# Starting closer to the nucleus

The radial function $u(r)$ of hydrogen 2p is integrated outward by Numerov's method, on points equally spaced in $\ln r$ with step $h$. The curves show the predicted leading error, computed minus exact, for three starting radii $r_0$. The dots come from an actual run. Panel (b) concerns the logarithmic derivative $D=(r/u)\,du/dr$.

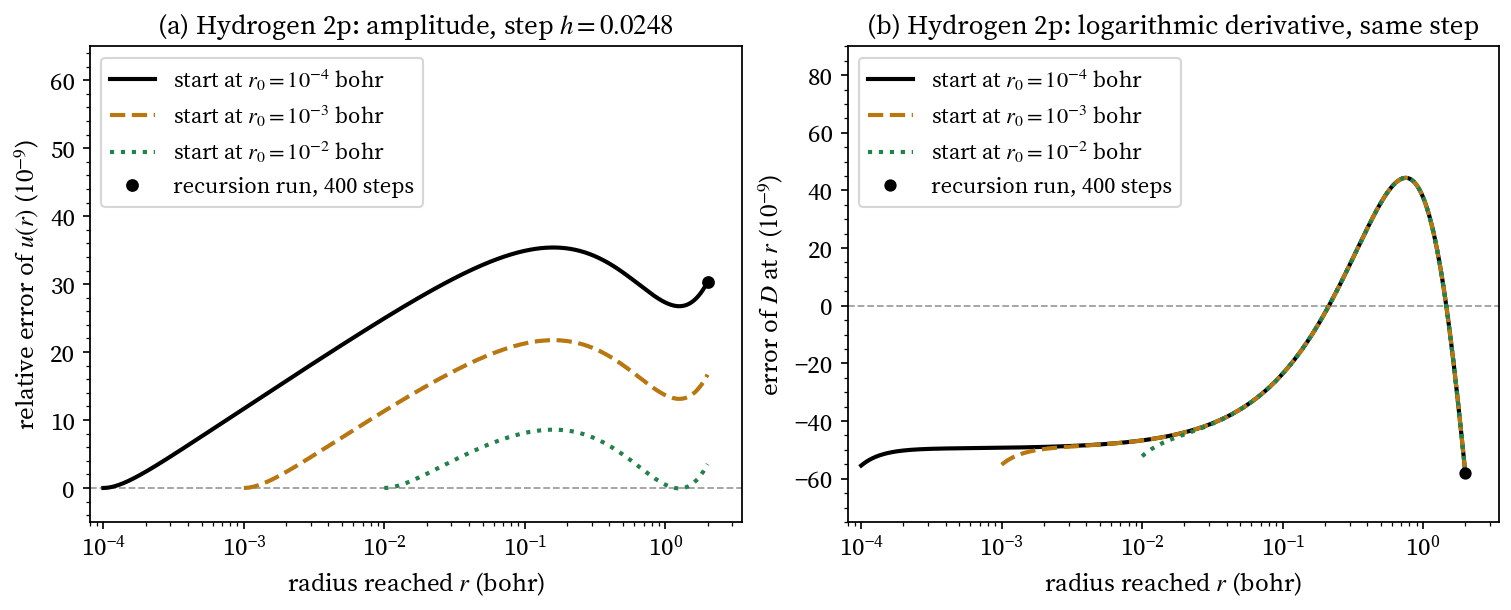

**Question.** You start at $r_0=10^{-5}$ bohr instead, keeping $h$ the same and using accurate starting values. Which errors do you expect at $r=2$ bohr, in units of $10^{-9}$?

| | relative error of $u$ | error of $D$ |
|---|---|---|
| **A** | 17 | −58 |
| **B** | 30 | −58 |
| **C** | 44 | −58 |
| **D** | 44 | −72 |

**Answer: C.**

Compare the right-hand ends of the three curves in (a). Each tenfold reduction of $r_0$ shifts the end by nearly the same amount, so apply that shift once more, starting from the black dot.

The regular spacing has a cause. Near the nucleus $u\propto r^2$, so every step in $\ln r$ multiplies $u$ by the same factor, and the method gets that factor wrong by the same tiny fraction. An extra decade costs $\ln 10/h = 2.303/0.0248\approx 93$ more steps, each adding its share. This is the straight climb of the black curve.

By 2 bohr, the error from those extra steps has become a constant rescaling of $u$. It cancels in $du/dr$ divided by $u$, which is why the curves in (b) merge.

**Why the others fail**

- **A** has the right size of shift but the wrong direction: in (a), the earlier a curve starts, the higher it ends.
- **B** assumes that the amplitude has stopped responding to $r_0$. The gap between the black and orange ends shows no sign of closing.
- **D** passes the amplitude's extra error on to $D$. If that happened, the three curves in (b) would end at different heights.